Cubic anisotropy in the ε expansion: four fixed points and a fluctuation-induced first-order transition

1. Model and premises

An order parameter is a field whose average is zero in the disordered phase and nonzero in the ordered phase. Take one with n > 1 real components φᵢ in d = 4 − ε dimensions, with ε > 0. Cubic symmetry means that the energy is unchanged when components are interchanged or reversed in sign. Write φ² = Σφᵢ² and S = Σφᵢ⁴. A configuration has the statistical weight exp(−H), where

H = ∫ dᵈR [½ Σ(∇φᵢ)² + V],  V = ½ rφ² + g(φ²)² + hS.  (1)

Here R is position. The g term is invariant under all rotations and reflections of φ, which form the group O(n), and the h term is the cubic anisotropy. The premises are:

• The gradient term is isotropic, and φ couples to no other field, such as strain.
• Wave numbers q lie below a cutoff Λ, and lengths are measured in units of 1/Λ.
• Temperature enters through r.
• The quantities r, g, h and ε are small and of the same order. Results are taken to leading order, with n treated as a continuous parameter.

At fixed φ², S is largest along a cube axis, where it equals (φ²)². For h < 0 the ordering direction is therefore an axis, and the quartic term is positive if g + h > 0. Mean-field theory, which minimises V without fluctuations, then gives an amplitude M with M² = −r/[4(g + h)] for r < 0. This amplitude grows from zero, so the mean-field transition is continuous.

2. Removing one momentum shell

Renormalisation averages over the shortest wavelengths and asks how V changes. Split φ into a slow part and a fast part with exp(−dℓ) < q < 1. The shell holds K dℓ modes per component and unit volume. Here K is the area of the unit sphere in d dimensions divided by (2π)ᵈ, which is 1/(8π²) at d = 4.

To find the change in V, take the slow part to be uniform. The energy quadratic in the fast part has the matrix (1 + r)δᵢⱼ + Wᵢⱼ, where W collects the second derivatives of the quartic terms:

Wᵢⱼ = 4g(φ²δᵢⱼ + 2φᵢφⱼ) + 12hφᵢ²δᵢⱼ.

Higher powers of the fast part bring further factors of dℓ and drop out. The Gaussian integral adds half the logarithm of the determinant for each mode. Apart from a constant,

δV = ½K dℓ Tr ln[1 + W/(1 + r)]
= ½K dℓ [Tr W/(1 + r) − Tr W²/(2(1 + r)²) + …].  (2)

Summing the diagonal elements, and then the squares of all elements, gives

Tr W = 4[(n + 2)g + 3h]φ²,
Tr W² = 16(n + 8)g²(φ²)² + 96gh[(φ²)² + 2S] + 144h²S.

The same three combinations appear as in V, so the shell shifts r, g and h. The correction of first order in g and h does not depend on the wave number of the slow part, so the gradient term is unchanged at this order.

Now restore the cutoff by shrinking all lengths by exp(dℓ). Keeping the gradient coefficient at ½ requires multiplying φ by exp[(d − 2)dℓ/2]. A coefficient of pth order in φ then grows at the rate d − p(d − 2)/2, which is 2, ε and −2 + 2ε for p = 2, 4 and 6. The sixth-order term decays under rescaling and is generated by Tr W³, so it enters the flow of g and h at third order and is dropped.

Define u = 4Kg, v = 4Kh and A = (n + 2)u + 3v. Match the coefficients of φ², (φ²)² and S in (2), set 1 + r ≈ 1 in the quartic terms, and add the rescaling:

dr/dℓ = 2r + A/(1 + r),  (3)
du/dℓ = εu − (n + 8)u² − 6uv,  (4)
dv/dℓ = εv − 12uv − 9v².  (5)

These equations describe the system viewed at the length exp(ℓ)/Λ.

Expand (3) in r and put t = r + A/2. The leftover terms that do not contain t are of second order and are absorbed in the origin of t, so

dt/dℓ = (2 − A)t.  (6)

Thus t is the reduced distance from the critical temperature. At constant A it reaches a fixed value when exp(ℓ) is proportional to t(0)^(−ν). The correlation length ξ scales in the same way, with the exponent

ν = 1/(2 − A) ≈ ½ + A/4.

3. The four fixed points

A fixed point is a pair (u*, v*) that does not flow. Equation (4) requires u = 0 or (n + 8)u + 6v = ε. Equation (5) requires v = 0 or 12u + 9v = ε. That makes four combinations. When both couplings are nonzero, three times the first linear condition minus twice the second gives 3nu = ε, and v follows by substitution.

Small deviations from a fixed point grow as exp(yℓ), where y is an eigenvalue of the matrix of derivatives of (4) and (5):

first row: ε − 2(n + 8)u − 6v,  −6u
second row: −12v,  ε − 12u − 18v.

At the origin both eigenvalues are ε. At the other fixed points the vector (u*, v*) is an eigenvector with y = ε − 2ε = −ε, because the nonlinear terms are quadratic. The second eigenvalue is the trace plus ε. The results are:

Gaussian: u* = v* = 0
y = ε and ε;  ν = ½

Ising (n uncoupled components): u* = 0, v* = ε/9
y = −ε and ε/3;  ν = ½ + ε/12

Isotropic, O(n): u* = ε/(n + 8), v* = 0
y = −ε and (n − 4)ε/(n + 8);  ν = ½ + (n + 2)ε/[4(n + 8)]

Cubic: u* = ε/(3n), v* = (n − 4)ε/(9n)
y = −ε and (4 − n)ε/(3n);  ν = ½ + (n − 1)ε/(6n)

A fixed point with two negative eigenvalues attracts all nearby couplings, so tuning the temperature suffices to reach it. For n < 4 this is the isotropic point, and weak anisotropy fades at long distances. For n > 4 it is the cubic point. The two points coincide and exchange stability at the critical number of components n_c = 4. The dropped terms are of order ε² in the eigenvalues, so this result reads n_c = 4 + O(ε).

4. Runaway flow

Take u > 0 and v < 0, and measure the anisotropy by x = −v/u. The quartic term is positive for x < 1. The quotient rule applied to (4) and (5) gives

dx/dℓ = 3ux(x − x_c),  x_c = (4 − n)/3,  (7)
du/dℓ = u[ε − (n + 8 − 6x)u].  (8)

For 1 < n < 4 the value x_c lies between 0 and 1, and the cubic point lies on the ray x = x_c. Let a subscript 0 mark starting values. If x₀ < x_c, then x falls to zero and the flow ends at the isotropic point.

If x_c < x₀ < 1, then x rises. While 0 ≤ x ≤ 1, equation (8) makes u grow when it is below ε/(n + 8) and shrink when it is above ε/(n + 2). Hence u stays small and stays away from zero. By (7), dx/dℓ has a positive lower bound, so x reaches 1 at a finite value ℓ₁, of order 1/ε. Call the coupling there u₁.

Adding (4) and (5) gives

d(u + v)/dℓ = ε(u + v) − (n − 1)u² − 9(u + v)².  (9)

At ℓ₁ the right side is −(n − 1)u₁², which is negative. The flow therefore crosses into u + v < 0.

5. The transition is first order

To find the order of the transition, stop the flow at ℓ = ℓ₁ − Δ and compute the free energy. Choose Δ independent of ε and large enough that exp(−2Δ) ≪ 1. To leading order u = u₁, and (9) gives u + v = (n − 1)u²Δ.

Put φ = (M, 0, …, 0). Then W is diagonal. Its n − 1 transverse entries equal a = 4gM² = uM²/K. Its longitudinal entry is 3(u + v)a/u, which is smaller by a factor of order u and is dropped.

Integrate all remaining modes with the Gaussian formula. At leading order we may set d = 4 and omit r inside the logarithm. The free energy density f, in units of k_BT and measured from M = 0, obeys

f/K = ra/(2u) + (u + v)a²/(4u²) + (n − 1)I(a)/2,

I(a) = ∫₀¹ q³ ln(1 + a/q²) dq = ¼[ln(1 + a) + a − a² ln(1 + 1/a)].

For small a, I(a) = a/2 + (a²/4)(ln a − ½) + O(a³). The dropped sixth-order term is also of order u³M⁶ ∝ a³. The linear part of I turns r into r + (n − 1)u/2, which is t at v ≈ −u. Therefore

f/K = ta/(2u) + (n − 1)(a²/8)(ln a + 2Δ − ½).  (10)

The ordered state is favoured when f/a is negative for some a > 0. The derivative of f/a vanishes where ln a + 2Δ + ½ = 0, and the minimum of f/(Ka) there is t/(2u) − (n − 1)a/8. The two phases thus have equal free energy at

a_c = exp(−½ − 2Δ),  t_c = (n − 1)u₁a_c/4.  (11)

The choice of Δ makes a_c small, as the expansion required. At t_c > 0 the disordered state is still locally stable, and M² jumps from 0 to Ka_c/u₁. Under the premises of Section 1, starting couplings with u > 0, 1 < n < 4 and −1 < v/u < −(4 − n)/3 therefore give a first-order transition caused by fluctuations.

By (6), carrying t_c forward to ℓ₁ multiplies it by exp(2Δ) at leading order. The disordered phase has fluctuations proportional to 1/(q² + t), so its correlation length is 1/√t in rescaled units. At the transition,

t₁ = (n − 1)u₁ exp(−½)/4,  ξ = exp(ℓ₁)/(Λ√t₁).  (12)

The arbitrary Δ has cancelled from both results.

6. Solving the flow for three components

Set n = 3, U = u exp(−εℓ) and τ = [exp(εℓ) − 1]/ε. Equations (7) and (8) become

dx/dτ = Ux(3x − 1),  dU/dτ = −(11 − 6x)U².

Their ratio is d ln U/dx = 11/x − 27/(3x − 1). With z = 3 − 1/x, this integrates to

U = Cx²/z⁹,  C = u₀z₀⁹/x₀².

Next, dz/dτ = Uz = C/[z⁸(3 − z)²]. Integration gives Cτ = P(z) − P(z₀), where P(z) = z⁹ − 3z¹⁰/5 + z¹¹/11. The crossing x = 1 is at z = 2, so

exp(εℓ₁) = 1 + ε[P(2) − P(z₀)]/C,  u₁ = C exp(εℓ₁)/2⁹.  (13)

For the temperature variable, A = u(5 − 3x), and (7) gives A dℓ = [12/(3x − 1) − 5/x] dx. Integrating (6) from x₀ to 1 yields the starting value of t at which the transition occurs:

t₀ = 16 t₁ exp(−2ℓ₁) x₀⁵/(3x₀ − 1)⁴.  (14)

7. Numerical illustration

Consider a model cubic perovskite dielectric whose three order-parameter components are the rotation angles of its anion octahedra about the cube axes. Assume t(0) = (T − T₀)/T₀ with T₀ = 186 K, a cutoff length 1/Λ = 0.4 nm, and couplings u₀ = 0.05 and v₀ = −0.03. As a further assumption, apply the leading-order formulas at ε = 1, that is, in three dimensions. The results belong to this model.

Since u₀ + v₀ = 0.020 is positive, mean-field theory gives a continuous transition. However, x₀ = 0.60 exceeds x_c = 1/3, so the flow runs away.

Compared with the flows from the weaker anisotropies x₀ = 1/5 and x₀ = x_c, the flow from x₀ = 0.60 is the only one in which the quartic coupling along a cube axis, u + v, turns negative. The plot shows this coupling against ℓ for n = 3, ε = 1 and u₀ = 0.05. It rises toward the isotropic value ε/11 in the first case and toward the cubic value 2ε/27 in the second, whereas in the model crystal it passes through a maximum and crosses zero at ℓ₁.

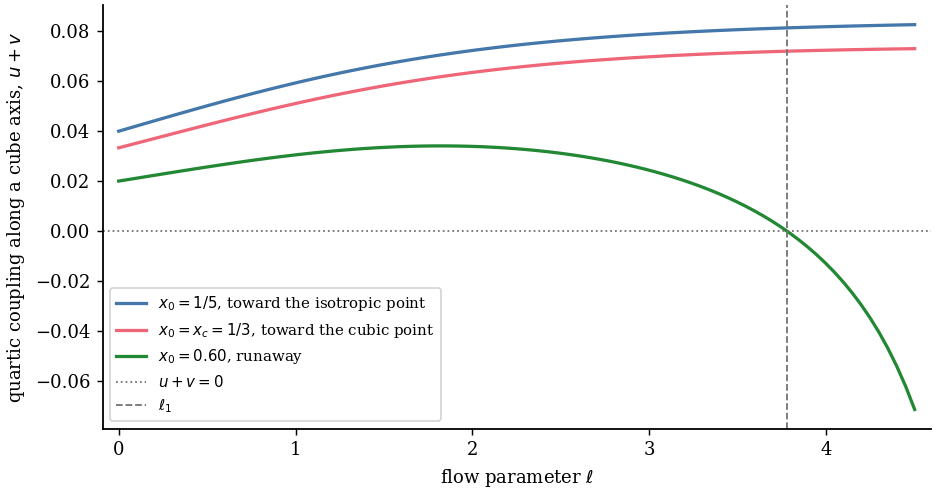

With z₀ = 1.33 and C = 1.85, equation (13) gives ℓ₁ = 3.78 and u₁ = 0.158. The quartic term along a cube axis thus changes sign at the length exp(ℓ₁)/Λ = 17.5 nm. Equation (12) gives t₁ = 0.0479, and (14) gives t₀ = 7.6 × 10⁻⁵.

The model crystal therefore orders discontinuously at T₀t₀ = 0.014 K above T₀. On cooling to that temperature its correlation length grows to ξ = 80 nm, or 200 cutoff lengths, and the order parameter then jumps: the transition is weakly first order.